\section*{How far can a porous NaF pellet convert before its pores close?}

\textbf{Question.} I am sizing a dry bed of porous sodium fluoride pellets that removes HF from an exhaust stream by forming sodium bifluoride. The product needs more room than the fluoride it replaces. Suppose a pellet keeps its outer size and converts evenly throughout. At what conversion do its pores run out, and how does that depend on the porosity I start with? I would like to see where the formula comes from, and what it means for the amount of HF a charge can hold.

\section*{Answer}

The limit follows from a volume balance. With initial porosity $\varepsilon_0$ and a volume $Z>1$ of solid product formed per unit volume of solid reactant consumed, it is
\begin{equation}
X_{\max}=\min\left[1,\ \frac{\varepsilon_0}{(1-\varepsilon_0)(Z-1)}\right].
\label{eq:result}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The reaction is
\begin{equation}
\mathrm{NaF(s)+HF(g)\longrightarrow NaHF_2(s)},
\label{eq:reaction}
\end{equation}
and no other reaction changes the solid.
\item The fresh pellet consists of NaF and void. Its porosity $\varepsilon_0$, with $0\le\varepsilon_0<1$, is the void volume divided by the outer volume of the pellet.
\item The outer volume stays constant, and no solid leaves the pellet.
\item Each solid has a constant volume per formula unit: $v_A$ for NaF and $v_B$ for NaHF$_2$. Thus $Z=v_B/v_A$, and $Z>1$.
\item The conversion $X$ is the fraction of the initial NaF that has reacted. It has the same value everywhere in the pellet.
\item The HF supply is steady, and $dX/dt=f(X)$, where $f$ is continuous and positive as long as both NaF and void remain.
\end{enumerate}

Premises 1 to 5 give an upper bound on $X$. Premise 6 makes the conversion approach that bound.

\subsection*{Step 1: count the formula units}

Take one unit of outer pellet volume. Its solid part has volume $1-\varepsilon_0$ and is all NaF, so the initial number of formula units is
\begin{equation}
N_0=\frac{1-\varepsilon_0}{v_A}.
\label{eq:n0}
\end{equation}
Reaction (\ref{eq:reaction}) makes one NaHF$_2$ from each NaF consumed. At conversion $X$ there are therefore $N_0(1-X)$ units of NaF and $N_0X$ units of NaHF$_2$.

\subsection*{Step 2: add the solid volumes}

Multiplying each number by its volume per formula unit gives the solid volume per outer volume:
\begin{equation}
\begin{array}{rcl}
s(X)&=&N_0(1-X)v_A+N_0Xv_B\\[3pt]
&=&(1-\varepsilon_0)(1-X)+(1-\varepsilon_0)ZX\\[3pt]
&=&(1-\varepsilon_0)\left[1+(Z-1)X\right].
\end{array}
\label{eq:solid}
\end{equation}
The second line uses equation (\ref{eq:n0}) and $v_B=Zv_A$.

\subsection*{Step 3: obtain the porosity}

The outer volume is constant, so whatever is not solid is void:
\begin{equation}
\varepsilon(X)=1-s(X)=\varepsilon_0-(1-\varepsilon_0)(Z-1)X.
\label{eq:porosity}
\end{equation}
The porosity falls linearly with conversion, because $Z>1$.

The speed of the reaction does not enter this relation. Differentiating it with respect to time gives
\begin{equation}
\frac{d\varepsilon}{dt}=-(1-\varepsilon_0)(Z-1)\frac{dX}{dt},
\end{equation}
and integrating from the fresh state returns equation (\ref{eq:porosity}) for every course $X(t)$ that starts at zero.

\subsection*{Step 4: apply the two constraints}

A void volume cannot be negative. Setting $\varepsilon(X)\ge0$ in equation (\ref{eq:porosity}) and dividing by the positive quantity $(1-\varepsilon_0)(Z-1)$ gives
\begin{equation}
X\le\frac{\varepsilon_0}{(1-\varepsilon_0)(Z-1)}.
\label{eq:bound}
\end{equation}
The pellet also cannot convert more NaF than it contained, so $X\le1$. Both conditions must hold, and the smaller bound decides. This is the value $X_{\max}$ in equation (\ref{eq:result}).

\subsection*{Step 5: show that the bound is approached}

Choose any conversion $X_1$ with $0<X_1<X_{\max}$. Throughout the closed interval from 0 to $X_1$, both NaF and void remain, so $f$ is positive there. Being continuous, it has a positive minimum on that interval. The time needed to reach $X_1$,
\begin{equation}
t_1=\int_0^{X_1}\frac{dX}{f(X)},
\end{equation}
is therefore finite. Since $X_1$ can be chosen as close to $X_{\max}$ as desired, the conversion either reaches $X_{\max}$ or tends to it. It cannot go beyond, because there either the NaF or the void is used up. This completes the derivation.

If premise 6 is dropped and the reaction stops while void and NaF remain, the final conversion lies below $X_{\max}$. Equation (\ref{eq:result}) is then an upper bound.

\subsection*{What the starting porosity does}

Full conversion requires the right side of equation (\ref{eq:bound}) to be at least 1:
\begin{equation}
\varepsilon_0\ge(1-\varepsilon_0)(Z-1)
\quad\Longleftrightarrow\quad
\varepsilon_0\ge\varepsilon_c=1-\frac1Z.
\label{eq:threshold}
\end{equation}
Below $\varepsilon_c$ the pores close while NaF is left over. Above it the NaF is used up while void is left over.

More porosity also means less NaF in the same pellet. To see the balance, count the HF molecules held per outer volume at the limit. Each converted NaF holds one, so
\begin{equation}
n_{\max}=N_0X_{\max}
=\min\left[\frac{1-\varepsilon_0}{v_A},\ \frac{\varepsilon_0}{v_B-v_A}\right].
\label{eq:capacity}
\end{equation}
The first entry falls with $\varepsilon_0$ and the second rises. Their minimum is therefore greatest where they are equal, which is at $\varepsilon_0=\varepsilon_c$. There
\begin{equation}
n_{\max}=\frac{1-\varepsilon_c}{v_A}=\frac{1}{Zv_A}=\frac1{v_B}.
\end{equation}
At this porosity the converted pellet is a solid body of NaHF$_2$, with neither void nor NaF left.

\subsection*{If the conversion is uneven}

Replace premise 5 by a local conversion $X(\mathbf r)$. Let every small volume element start with porosity $\varepsilon_0$, keep its size, and retain its own solid. Steps 1 to 4 then apply to each element, so $X(\mathbf r)\le X_{\max}$ everywhere. Since all elements started with the same amount of NaF per volume, the conversion of the whole pellet is the volume average
\begin{equation}
\overline X=\frac1V\int_V X(\mathbf r)\,dV\le X_{\max}.
\end{equation}
For example, if an outer shell reaches $X_{\max}$ and seals off an unreacted core that fills a fraction $\phi$ of the pellet, then $\overline X=(1-\phi)X_{\max}$.

\subsection*{Numerical illustration: a charge of NaF pellets}

Consider a model sorbent with initial porosity $\varepsilon_0=0.30$. The solid densities are assumed parameters: $\rho_A=2.6$ g/cm$^3$ for NaF and $\rho_B=2.1$ g/cm$^3$ for NaHF$_2$. The atomic masses are 22.990 amu for Na, 18.998 amu for F and 1.008 amu for H. They give formula masses $m_A=41.988$ amu for NaF, $m_G=20.006$ amu for HF and $m_B=m_A+m_G=61.994$ amu for NaHF$_2$.

The volumes per formula unit are
\begin{equation}
v_A=\frac{m_A}{\rho_A}=26.8\ \mathrm{\mathring{A}^3},
\qquad
v_B=\frac{m_B}{\rho_B}=49.0\ \mathrm{\mathring{A}^3},
\end{equation}
so $Z=v_B/v_A=1.83$. The porosity needed for full conversion is $\varepsilon_c=0.453$. The pellet starts below this value, and pore closure sets the limit:
\begin{equation}
X_{\max}=\frac{\varepsilon_0}{(1-\varepsilon_0)(Z-1)}=0.518.
\end{equation}

The volume fractions confirm that the pellet is then full:

\begin{center}
\begin{tabular}{lcc}
\hline
Part of the outer volume & Fresh & At the limit\\
\hline
NaF & 0.700 & 0.338\\
NaHF$_2$ & 0 & 0.662\\
Void & 0.30 & 0\\
\hline
\end{tabular}
\end{center}

Each converted NaF binds one HF, so a fresh mass $M$ of NaF takes up
\begin{equation}
M_{\mathrm{HF}}=M\,X_{\max}\frac{m_G}{m_A}.
\end{equation}
For $M=10$ kg, with every pellet at its limit, this is 2.47 kg of HF. Stoichiometry alone, with $X=1$, would give 4.76 kg. The difference corresponds to 4.82 kg of NaF left unreacted inside the closed pellets.

Per outer pellet volume, the HF held is $m_Gn_{\max}=0.449$ g/cm$^3$. A pellet of the same model solids made with porosity $\varepsilon_c$ would hold $m_G/v_B=0.678$ g/cm$^3$, the largest value this model allows.

Up to $\varepsilon_c$ the conversion limit and the HF held per outer volume rise together, but beyond it the conversion limit stays at 1 while the HF held falls. The figure shows both against the initial porosity, as $X_{\max}$ and as $n_{\max}v_B$, the HF held relative to its largest value, with the solid densities fixed so that $Z=1.83$.

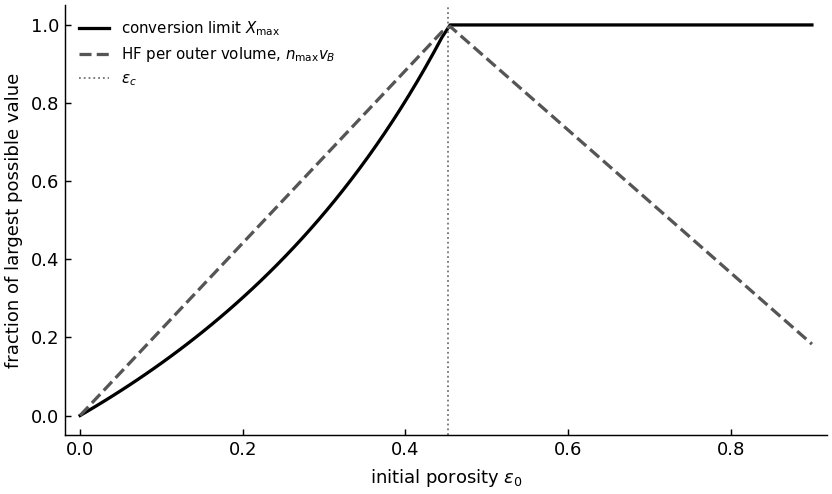

